Working notes: up to what temperature does a III-V compound evaporate congruently?

Conventions. The compound III-V(s) evaporates as III(g) and V2(g), with no other vapour species. Both vapours are ideal gases. Every p below is a pressure divided by the standard pressure p° = 100 kPa, so p and K are pure numbers. M_III and M_V2 are the masses of one III atom and one V2 molecule. The compound keeps activity one across its narrow range of composition. For

III-V(s) → III(g) + ½ V2(g)

I write K = p_III p_V2^(1/2) and

ln K = Sk/R − Hk/(RT),

where Hk and Sk are the standard enthalpy and entropy of the reaction. For III(l) → III(g) the vapour pressure of the pure liquid metal is p0, with

ln p0 = Sv/R − Hv/(RT).

I take all four parameters as independent of temperature. "Congruent" means that III and V atoms leave in the ratio 1:1, so that the solid keeps its composition.

PROBLEM 1. What flux leaves a surface in vacuum?

A surface would be in equilibrium with a vapour of pressure P = p p°. Every molecule that strikes it sticks. Find the number of molecules that leave per area and time when the vapour is pumped away.

Solution. I start with the equilibrium vapour, of number density n = P/(kT). The velocity component v towards the surface has the Maxwell distribution

f(v) = √(m/(2πkT)) exp(−mv²/(2kT)).

The flux that strikes the surface is

J = n ∫₀^∞ v f(v) dv = n √(kT/(2πm)) = P/√(2πmkT).

All of it sticks, and in equilibrium as much leaves as arrives. So J is also the emitted flux. I assume that the state of the surface fixes the emission, whether or not vapour is present. Then the same J leaves into vacuum, and nothing comes back:

J = p p°/√(2πmkT).

PROBLEM 2. Which pressures go with congruent loss?

Find the ratio p_V2/p_III at which free evaporation leaves the composition of the solid unchanged.

Solution. Each V2 molecule carries two V atoms, so the atom balance is

J_III = 2 J_V2.

Both species leave at the same T. I insert the flux of Problem 1 and cancel p°/√(2πkT):

p_III/√M_III = 2 p_V2/√M_V2,

p_V2/p_III = ½ √(M_V2/M_III).

The heavier molecule leaves more slowly at a given pressure, which is why the masses enter.

PROBLEM 3. What are the congruent pressures, and does the surface find them?

Combine the flux balance with K. Then show that a surface which starts off balance drifts towards it.

Solution. I square the equilibrium condition and insert the ratio from Problem 2:

K² = p_III² p_V2 = ½ p_III³ √(M_V2/M_III).

Hence

p_III³ = 2 K² √(M_III/M_V2), and p_V2 = K²/p_III².

Now let p_III lie below this value. K is fixed by T, so p_V2 = K²/p_III² lies above its congruent value. Then 2 J_V2 > J_III, and the surface loses V in excess. It becomes richer in III. In a stable phase the activity of III rises with its content, so p_III rises. If p_III starts too high, every inequality reverses and p_III falls. The surface therefore moves to the congruent state, provided that the compound can reach that state without a second phase.

I can check the factor 2 from another side. At fixed T, the number of molecules that leave per area and time is proportional to

N(p_III) = p_III/√M_III + K²/(p_III² √M_V2).

Setting dN/dp_III = 0 gives 1/√M_III = 2K²/(p_III³ √M_V2), which is again p_III³ = 2K² √(M_III/M_V2). The second derivative, 6K²/(p_III⁴ √M_V2), is positive. Congruent evaporation is thus the state in which the fewest molecules leave at the given temperature.

PROBLEM 4. At what temperature does the liquid metal appear?

Find the temperature Tc at which the congruent state reaches equilibrium with liquid III of activity one. On which side of Tc is evaporation congruent?

Solution. Relative to the pure liquid, the metal in the congruent state has the activity

a = p_III/p0.

I assume that the liquid forms without supersaturation. The compound then stays free of liquid while a < 1, and the limit is a = 1. From Problem 3,

3 ln a = 2 ln K − 3 ln p0 + ln(2√(M_III/M_V2)).

I insert the two vapour laws and multiply by R:

3R ln a = B − D/T,

D = 2Hk − 3Hv,

B = 2Sk − 3Sv + R ln(2√(M_III/M_V2)).

At a = 1 this gives Tc = D/B, or written out

Tc = (2Hk − 3Hv) / [2Sk − 3Sv + R ln(2√(M_III/M_V2))].

With B = D/Tc the activity takes a compact form:

ln a = (D/(3R)) (1/Tc − 1/T).

The signs of D and B decide the rest:

• D > 0 and B > 0: a < 1 below Tc. Evaporation is congruent below Tc and leaves liquid metal above it.
• D < 0 and B < 0: the two sides change places.
• D and B of opposite sign: a never passes through one, and there is no Tc.

D has a direct meaning. Twice the evaporation of the compound, minus three times that of the metal, is the reaction

2 III-V(s) + III(g) → 3 III(l) + V2(g),

and D is its standard enthalpy.

The liquid may hold some dissolved V, so that its metal activity is a_L instead of one. The limit is then a = a_L, at a temperature T_L given by

1/T_L = 1/Tc − (3R/D) ln a_L.

For D > 0 and a_L < 1 the liquid appears at a lower temperature, because the congruent state has less activity to gain.

PROBLEM 5. How much metal stays behind above Tc?

Take D > 0, B > 0 and T > Tc. Liquid metal of activity one is present, and the whole surface emits both species at their equilibrium pressures. Neglect the V held in the liquid. Find the fraction φ of the freed III atoms that stays behind as liquid.

Solution. The liquid now pins p_III at p0, and K gives p_V2 = (K/p0)². The ratio of the atom fluxes is

2J_V2/J_III = 2 (K²/p0³) √(M_III/M_V2).

The right-hand side is the a³ of Problem 4, continued above Tc. Therefore

2J_V2/J_III = exp[(D/R)(1/Tc − 1/T)].

This ratio exceeds one for T > Tc. All V atoms leave as V2, so the compound decomposes at the rate 2J_V2 in formula units per area and time. Each unit frees one III atom. Of these, J_III evaporate and the rest join the liquid:

φ = 1 − J_III/(2J_V2) = 1 − exp[−(D/R)(1/Tc − 1/T)].

φ starts from zero at Tc and grows with temperature.

PROBLEM 6. GaAs evaporating as Ga and As2

Apply the chain to a model of GaAs. The masses are 69.72 amu for Ga and 74.92 amu for As, hence 149.84 amu for As2. The thermodynamic parameters are assumed round values:

Hk = 450 kJ/mol, Sk = 218 J/(mol K),
Hv = 265 kJ/mol, Sv = 108 J/(mol K).

Find Tc and its sensitivity to the enthalpies. Then describe the surface at 850 K and at 950 K.

Solution.

(a) The limit. The enthalpy difference is D = 105 kJ/mol. The flux balance contributes R ln(2√(M_III/M_V2)) = 2.58 J/(mol K), and altogether B = 115 J/(mol K). Both D and B are positive, so the congruent range lies below

Tc = D/B = 916 K.

This is the model's value, since it rests on the four assumed parameters. If I dropped the logarithm, I would get 938 K, which is too high for this model.

(b) Sensitivity. Tc is linear in both enthalpies, with slopes 2/B and −3/B. If I raise Hk alone by 1 kJ/mol, Tc rises by 17.5 K. If I raise Hv alone by the same amount, Tc falls by 26.2 K. For a liquid of assumed metal activity a_L = 0.98, the limit moves down by 4.0 K.

(c) At 850 K. This is below Tc, so I use the congruent pressures of Problem 3. Multiplied by p°, they are

Ga: 1.59 × 10⁻⁶ Pa,
As2: 1.16 × 10⁻⁶ Pa.

The fluxes from Problem 1 are

J_Ga = 1.72 × 10¹² cm⁻² s⁻¹,
J_As2 = 8.59 × 10¹¹ cm⁻² s⁻¹.

Twice the second equals the first, so the solid keeps its composition. The activity of Ga is a = 0.699, below one, and no liquid forms.

(d) At 950 K. This is above Tc, and liquid Ga pins the Ga pressure at p0. With the premises of Problem 5,

J_Ga = 1.21 × 10¹⁴ cm⁻² s⁻¹,
J_As2 = 9.81 × 10¹³ cm⁻² s⁻¹.

Arsenic atoms leave 1.63 times as fast as gallium atoms. The fraction of freed gallium that stays behind is φ = 0.386, and liquid Ga collects at the rate

2J_As2 − J_Ga = 7.58 × 10¹³ atoms per cm² and second.

In this model the surface at 850 K recedes as a single solid phase, while at 950 K it gathers liquid gallium.

How does the surface pass from one regime to the other as the temperature rises? The plot shows the Ga activity a and the fraction φ of freed gallium that stays behind as liquid, with Hk, Sk, Hv and Sv fixed at the assumed values above and liquid Ga of activity one. Below Tc = 916 K, a climbs towards one while φ is zero; above Tc the liquid holds a at one, and φ grows.

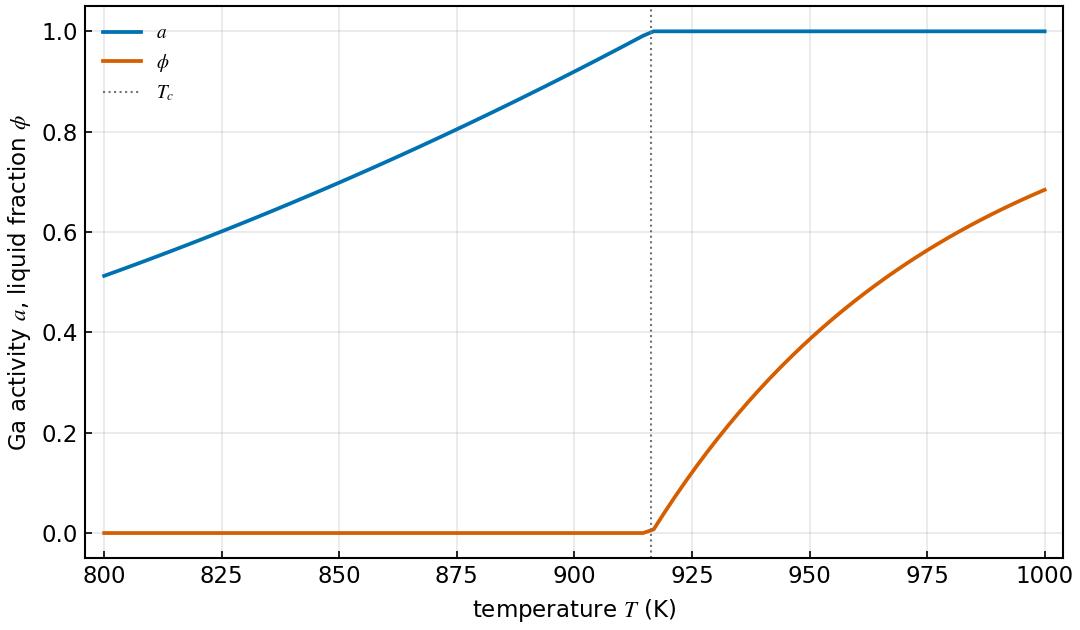

